Dear colleague,

An O 1s excitation amplitude joins two CI states, $\Psi_X$ (ground) and $\Psi_Y$ (core-excited), each in its own orthonormal orbitals $\varphi^X_p$ and $\varphi^Y_p$, $p=1\dots n$. The five problems below turn this pair of orbital sets into one for which the ordinary matrix-element rules hold.

Conventions: orbital sets are row vectors, $S_{pq}=\langle\varphi^X_p|\varphi^Y_q\rangle$, both spins share the spatial orbitals, and both sets are numbered in one fixed order. A *de-excitation* moves an electron to an orbital of lower number with its spin unchanged.

## Problem 1: a biorthonormal pair

Let all leading principal minors $\Delta_q$ of $S$ be nonzero. Find new sets $\varphi^A,\varphi^B$ with $\langle\varphi^A_p|\varphi^B_q\rangle=\delta_{pq}$, such that each old orbital $q$ contains new orbitals $p\le q$ alone.

**Solution.** Elimination without row exchange gives $S=LU$, with $L$ lower triangular, $L_{pp}=1$, and $U$ upper triangular:

$$U_{pq}=S_{pq}-\sum_{k<p}L_{pk}U_{kq}\ (p\le q),\qquad L_{pq}=\frac{S_{pq}-\sum_{k<q}L_{pk}U_{kq}}{U_{qq}}\ (p>q).$$

The pivots are $U_{qq}=\Delta_q/\Delta_{q-1}$ with $\Delta_0=1$, so no division by zero occurs. Set

$$\varphi^A=\varphi^X(L^{-1})^\dagger,\qquad \varphi^B=\varphi^YU^{-1}.$$

The new overlap matrix is $L^{-1}SU^{-1}=1$. Inverting the definitions gives $\varphi^X=\varphi^AL^\dagger$ and $\varphi^Y=\varphi^BU$. Both $L^\dagger$ and $U$ are upper triangular, which is the required property.

## Problem 2: replacing one orbital in a CI vector

One orbital is rewritten as $\varphi_q=\sum_p\varphi'_pt_p$, with $t_q\ne0$ and $\varphi'_p=\varphi_p$ for $p\ne q$. How do the CI coefficients change?

**Solution.** Let $E_{pq}$ act on determinant labels: it replaces $q$ by $p$ in each place where $q$ occurs, one place at a time, and sums the results over both spins. This definition needs no orthogonality. Let $n_q$ be the occupation of $q$, and let

$$R_q=\sum_{p\ne q}\frac{t_p}{t_q}E_{pq}.$$

Multilinearity of the determinant gives three cases:

- $n_q=0$: the determinant is unchanged.
- $n_q=1$: it becomes $t_q(1+R_q)$ times itself.
- $n_q=2$: it becomes $t_q^2(1+R_q+\tfrac12R_q^2)$ times itself. The factor $\tfrac12$ cancels the two orders in which the two electrons can be replaced.

Each $R_q$ removes an electron from $q$ and returns none, so $R_q^2$ vanishes for $n_q=1$ and $R_q$ vanishes for $n_q=0$. One formula covers all cases:

$$c\;\to\;\left(1+R_q+\tfrac12R_q^2\right)t_q^{\,n_q}\,c .$$

## Problem 3: the sequence, and when it closes

Let $\varphi=\varphi'T$ with $T$ upper triangular and invertible. Reach $\varphi'$ by single-orbital steps, and find a condition under which no determinant outside the CI list is needed.

**Solution.** Let $G_q$ be the unit matrix with column $q$ replaced by column $q$ of $T$. On the unit vector $e_j$, the factors $G_1,\dots,G_{j-1}$ do nothing. Then $G_j$ produces column $j$ of $T$, which has components $p\le j$, and the later factors leave these alone. Hence

$$T=G_n\cdots G_2G_1 .$$

Apply the step of Problem 2 for $q=1$ first, then $q=2$, up to $n$, with $t_p=T_{pq}$. Use $T=L^\dagger$ for $\Psi_X$ and $T=U$ for $\Psi_Y$.

Since $T_{pq}=0$ for $p>q$, each $R_q$ consists of de-excitations. If the list is closed under de-excitation, every step stays inside it and the state is re-expressed without loss. Two kinds of list qualify:

- **CAS**, with inactive orbitals numbered before active ones. A move within the active set stays in the list, and a move into a filled inactive orbital vanishes.
- **RAS**, numbered inactive, RAS1, RAS2, RAS3. A downward move cannot raise the number of holes in RAS1 or of electrons in RAS3, so both upper limits remain satisfied.

A list that demands *exactly* one hole in RAS1 is not closed, because a de-excitation can fill the hole. Such a state is first written in the list with *at most* one hole, with zeros for the added coefficients.

## Problem 4: overlaps and transition densities

Let $c^A,c^B$ be the transformed vectors. Find $\langle\Psi_X|\Psi_Y\rangle$ and $\langle\Psi_X|\sum_i o(i)|\Psi_Y\rangle$.

**Solution.** For determinants $I$ in $A$ orbitals and $J$ in $B$ orbitals,

$$\Big\langle I\Big|\prod_i\big(1+\lambda o(i)\big)\Big|J\Big\rangle=\det(\Delta+\lambda o),$$

where $\Delta$ holds the spin-orbital overlaps, each 0 or 1. At $\lambda=0$ this is $\delta_{IJ}$. The term linear in $\lambda$ is the matrix element of $\sum_io(i)$. It is the trace of $o$ for $I=J$, one signed element of $o$ for a single difference, and zero for more differences. These are the Slater–Condon rules, so

$$\langle\Psi_X|\Psi_Y\rangle=\sum_Ic_I^{A*}c_I^B,\qquad \Big\langle\Psi_X\Big|\sum_io(i)\Big|\Psi_Y\Big\rangle=\sum_{pq}\gamma_{pq}d_{pq},$$

$$\gamma_{pq}=\sum_{IJ}c_I^{A*}\,(E_{pq})_{IJ}\,c_J^B,\qquad d=L^{-1}DU^{-1},\qquad D_{pq}=\langle\varphi^X_p|o|\varphi^Y_q\rangle .$$

Here $(E_{pq})_{IJ}$ is the coefficient of label $I$ in $E_{pq}J$.

## Problem 5: O 1s excitation of H₂O

Consider a model of the $z$-polarised singlet excitation $1a_1\to4a_1$, with $z$ along the twofold axis. The orbitals are $1=1a_1$ (O 1s), $2=3a_1$ and $3=4a_1$, with four electrons. The other six electrons fill $2a_1$, $1b_1$ and $1b_2$, assumed common to both states and orthogonal to orbitals 1 to 3. All orbitals and coefficients are real. The overlaps $S_{pq}$ and the elements $D_{pq}$ of $o=\partial/\partial z$, in inverse Bohr radii, are assumed:

| $p$ | $S_{p1}$ | $S_{p2}$ | $S_{p3}$ | $D_{p1}$ | $D_{p2}$ | $D_{p3}$ |
|---|---|---|---|---|---|---|
| 1 | 0.99 | 0.02 | 0.01 | 0.01 | 0.90 | 0.30 |
| 2 | -0.03 | 0.95 | 0.20 | -0.90 | 0.02 | 0.40 |
| 3 | 0.01 | -0.18 | 0.90 | -0.30 | -0.40 | 0.03 |

Write $|\alpha;\beta\rangle$ for a determinant with its up-spin string first. With assumed mixing angles $x=$ 0.1 and $y=$ 0.1 (radians),

$$\Psi_X=\cos x\,|12;12\rangle-\sin x\,|13;13\rangle,$$

$$\Psi_Y=\tfrac{1}{\sqrt2}\big[\cos y\,(|12;23\rangle+|23;12\rangle)+\sin y\,(|13;23\rangle+|23;13\rangle)\big].$$

Find the overlap $s$ and the amplitude $P=\langle\Psi_X|\sum_i\partial/\partial z_i|\Psi_Y\rangle$. What changes if $\Psi_Y$ is kept in its one-hole list?

**Solution.** $\Psi_Y$ has exactly one 1s hole, so it is first placed in the list with at most one hole. Arrange the coefficients as matrices $C_{\alpha\beta}$ over the strings 12, 13, 23. The steps of Problem 3 act on each spin string separately, and their product is

$$C^B=\tilde UC^Y\tilde U^{T},\qquad \tilde U=\begin{pmatrix}U_{11}U_{22}&U_{11}U_{23}&U_{12}U_{23}-U_{13}U_{22}\\0&U_{11}U_{33}&U_{12}U_{33}\\0&0&U_{22}U_{33}\end{pmatrix}.$$

$C^A$ follows from $C^X$ in the same way, with $L^T$ in place of $U$. The last column of $\tilde U$ sends string 23 into 12 and 13, which fills the core hole.

The overlap is $s=\sum_{\alpha\beta}C^A_{\alpha\beta}C^B_{\alpha\beta}=$ −0.00715. The rules of Problem 4 give these densities and integrals (the latter in inverse Bohr radii):

| $p$ | $\gamma_{p1}$ | $\gamma_{p2}$ | $\gamma_{p3}$ | $d_{p1}$ | $d_{p2}$ | $d_{p3}$ |
|---|---|---|---|---|---|---|
| 1 | −0.0143 | 0.0111 | −1.20 | 0.0101 | 0.947 | 0.118 |
| 2 | 0 | −0.0143 | 0.0245 | −0.909 | 0.0688 | 0.431 |
| 3 | 0 | −0.00274 | −2.46 × 10⁻⁵ | −0.475 | −0.411 | 0.204 |

The six common electrons add $2s\sum_i\langle i|\partial/\partial z|i\rangle$. This is zero, since $\phi\,\partial\phi/\partial z=\tfrac12\,\partial\phi^2/\partial z$ integrates to zero for a real bound orbital. Summing the products gives $P=$ −0.120 inverse Bohr radii.

The nonzero overlap does not spoil this amplitude. The same integration gives $\langle\Psi_X|\sum_i\partial/\partial z_i|\Psi_X\rangle=0$. Replacing $\Psi_Y$ by $(\Psi_Y-s\Psi_X)/\sqrt{1-s^2}$ therefore multiplies $P$ by $1/\sqrt{1-s^2}$, which exceeds 1 by 2.6 × 10⁻⁵.

Now discard the components of $C^B$ with a filled core, as the one-hole list would. $C^A$ has a doubly filled core throughout, so the overlap becomes zero instead of $s$. In the amplitude, $\gamma_{12}$ and $\gamma_{13}$ survive, and

$$P_{\text{cut}}=\gamma_{12}d_{12}+\gamma_{13}d_{13}$$

equals −0.130 inverse Bohr radii. At a given transition energy the velocity-form intensity is proportional to $|P|^2$, so in this model the cut multiplies the intensity by 1.18. Enlarging the list to at most one core hole before the transformation removes this error.

Discarding the filled-core components of $C^B$ changes $P$ into $P_{\text{cut}}$, and both amplitudes are plotted here against the mixing angle $y$ of the core-excited state, with $x=$ 0.1 rad and the tabulated $S_{pq}$ and $D_{pq}$ held fixed. The cut makes the amplitude more negative by nearly the same amount over the whole range. Its relative effect is therefore largest at negative $y$, where $|P|$ is smallest.

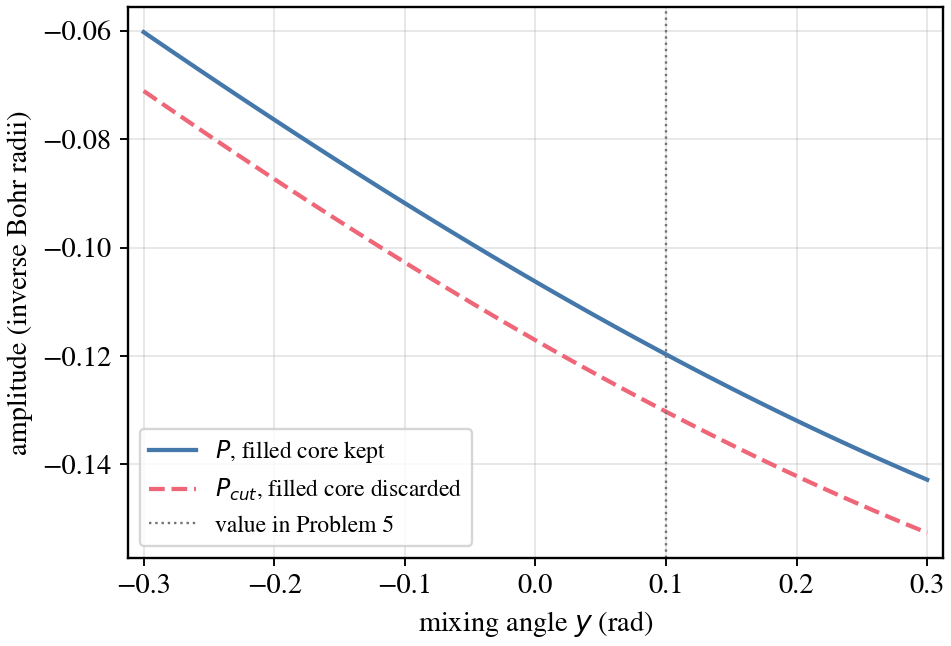

